QUESTION

My model of a ring laser has a homogeneously broadened gain medium and two counter-propagating modes. The third-order equations give each mode a cross-saturation twice as strong as its self-saturation, so one direction lases and suppresses the other until spontaneous emission makes them swap. How does the mean dwell time depend on the pump parameter, prefactor included, and what is the noise spectrum of one mode's intensity?

ANSWER

For cross-coupling ξ > 1 and a large pump parameter a, the dwell time in scaled units is

T = √π [(ξ+1)/(ξ−1)]^(3/2) a⁻² exp[a²(ξ−1)/(4(ξ+1))].

At ξ = 2 the exponential is exp(a²/12). The hopping noise of each mode is a Lorentzian with corner frequency (1/T₁ + 1/T₂)/(2π). The derivation follows.

1. Premises and scaling

Both modes have the same frequency, tuned to the centre of the gain line, and the same net gain g. There is no backscattering. The inversion follows the local intensity without delay and does not diffuse. The field is E₁e^(ikz) + E₂e^(−ikz), and the saturation term is proportional to −|E|²E. Its part varying as e^(ikz), averaged over a wavelength, is

−(|E₁|² + 2|E₂|²)E₁.

The 2 arises because the intensity grating scatters mode 2 into mode 1. This is ξ = 2. I keep ξ > 1 general.

Let b be the self-saturation coefficient. Let the real and imaginary parts of the noise in each mode be independent, white and Gaussian, each with correlation 2Dδ(t−t′). Measure time in units of τ₀ = 1/√(bD) and intensity in units of √(D/b). Then

dE₁/dt = (a − I₁ − ξI₂)E₁ + q₁
dE₂/dt = (a − I₂ − ξI₁)E₂ + q₂

with Iⱼ = |Eⱼ|² and a = gτ₀. Each real noise component now has correlation 2δ(t−t′).

2. Stationary distribution

Define

U = −a(I₁+I₂)/2 + (I₁²+I₂²)/4 + ξI₁I₂/2.

For x₁ = Re E₁ we have ∂I₁/∂x₁ = 2x₁, so −∂U/∂x₁ = (a − I₁ − ξI₂)x₁. This is the drift of x₁, and the other three components work the same way. The drift is therefore −∇U in the four-dimensional space of field components, and the Fokker–Planck equation is

∂p/∂t = ∇·(p∇U + ∇p) = ∇·[e^(−U) ∇(e^U p)].

The current vanishes for p ∝ e^(−U). Integrating over a phase turns d²Eⱼ into π dIⱼ, so the joint density of the intensities is also proportional to e^(−U).

3. Wells and barrier

At I₁ = a, I₂ = 0 the potential is −a²/4. A small E₂ there decays at rate (ξ−1)a, and a small amplitude error of mode 1 decays at rate 2a. So this state is stable for ξ > 1, and so is its mirror image.

Every path between the two states crosses the line I₁ = I₂ = I, where

U = −aI + (1+ξ)I²/2.

The lowest point on that line is I = s = a/(1+ξ), with U = −a²/(2(1+ξ)). The barrier is therefore

ΔU = a²/4 − a²/(2(1+ξ)) = a²(ξ−1)/(4(ξ+1)).

Now take a large at fixed ξ, so that ΔU ≫ 1, and work to leading order.

4. Population of a well

Near I₁ = a, I₂ = 0,

U ≈ −a²/4 + (I₁−a)²/4 + (ξ−1)aI₂/2.

Typical values of I₁−a are of order 1 and those of I₂ are of order 1/a. The omitted terms ξ(I₁−a)I₂/2 and I₂²/4 thus vanish as a grows. With the unnormalised density e^(−U), the well contains

W = π² · 2√π · 2/((ξ−1)a) · e^(a²/4).

5. Flux over the saddle

Use amplitudes rⱼ = √Iⱼ. The volume element, after integration over both phases, is 4π²r₁r₂ dr₁dr₂. At r₁ = r₂ = √s the second derivatives are

∂²U/∂r₁² = ∂²U/∂r₂² = 2s,  ∂²U/∂r₁∂r₂ = 2ξs.

Along v, the displacement in the direction r₁+r₂, the curvature is λ₊ = 2s(1+ξ) = 2a. Along u = (r₂−r₁)/√2, which points from well 1 to well 2, it is −λ₋, with λ₋ = 2a(ξ−1)/(ξ+1).

To count completed hops, feed well 1 and remove whatever reaches well 2. Write the steady density as p = h e^(−U), with h = 1 in well 1 and h = 0 in well 2. Between the wells ∇·(e^(−U)∇h) = 0. Near the saddle u and v are of order 1/√a, while √s is of order √a. So r₁r₂ may be replaced by s, the cubic terms of U drop out, and h depends on u alone:

d/du [e^(λ₋u²/2) dh/du] = 0.

Since h must fall from 1 to 0,

dh/du = −√(λ₋/2π) e^(−λ₋u²/2).

The current density along u is −e^(−U) dh/du, in which the u-dependence cancels. Integrating over v with the weight 4π²s gives the flux

J = 4π²s √(λ₋/2π) √(2π/λ₊) e^(−U_saddle)
 = 4π² [a/(ξ+1)] √[(ξ−1)/(ξ+1)] e^(a²/(2(ξ+1))).

6. Dwell time

The hopping rate out of well 1 is J/W, so the mean dwell time is

T = W/J = √π [(ξ+1)/(ξ−1)]^(3/2) a⁻² e^(ΔU).

By symmetry it is the same for both modes. For ξ = 2,

T = 3√3 √π a⁻² exp(a²/12).

The dwell time with its prefactor is shorter than the exponential alone, by a factor that grows from 6.9 to 28 across the plotted range of a. Both curves are the leading-order expressions for ξ = 2, in units of τ₀. The exponential dominates the rise, while the factor a⁻² makes T climb slightly less steeply.

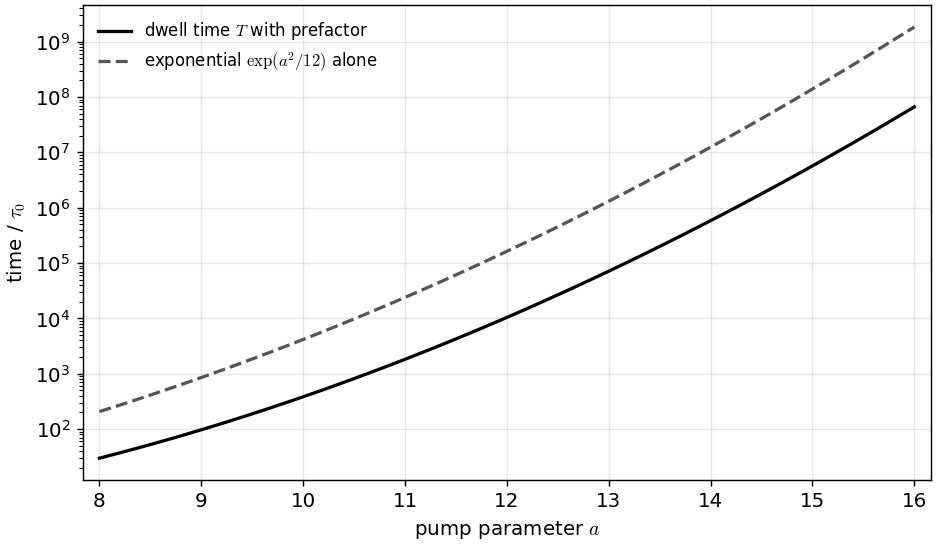

7. Spectrum

The decay times found in section 3 fall as 1/a, whereas T grows exponentially in a². The intensities thus lose the memory of the last hop before the next one, and the hops form a two-state Markov process. To leading order I₁ is a in state 1 and 0 in state 2. Let the mean dwell times be T₁ and T₂; keeping them separate costs nothing here.

If the laser starts in state 1, the probability P(τ) of finding it there a time τ later obeys

dP/dτ = −P/T₁ + (1−P)/T₂.

With Γ = 1/T₁ + 1/T₂, P₁ = T₁/(T₁+T₂) and P₂ = 1−P₁, the solution is

P(τ) = P₁ + P₂e^(−Γτ).

The covariance of the intensity is

C(τ) = a²P₁[P(|τ|) − P₁] = a²P₁P₂e^(−Γ|τ|).

I define the one-sided spectral density, for f > 0, as

S(f) = 4∫₀^∞ C(τ) cos(2πfτ) dτ = 4a²P₁P₂ Γ/[Γ² + (2πf)²].

This is a Lorentzian. It falls to half its low-frequency value at

f_c = Γ/(2π) = (1/T₁ + 1/T₂)/(2π).

In this two-state description I₂ = a − I₁, so mode 2 has the same spectrum. For equal dwell times f_c = 1/(πT). The mean intensity is then a/2, and S(0) divided by its square equals 2T.

8. Numerical illustration

Take the ring laser with ξ = 2, an assumed pump parameter a = 12 and an assumed time unit τ₀ = 10⁻⁶ s. Restoring the time unit in the leading-order formulas gives:

Barrier: ΔU = a²/12 = 12.0
Dwell time: T = 3√3 √π τ₀ a⁻² exp(a²/12) = 0.0104 s
Corner frequency: f_c = 1/(πT) = 30.6 Hz
Low-frequency relative intensity noise of one mode: 2T = 0.0208 per Hz

The slower of the two decay times in section 3 is τ₀/a = 8.33 × 10⁻⁸ s. It is far shorter than T, as the two-state description requires.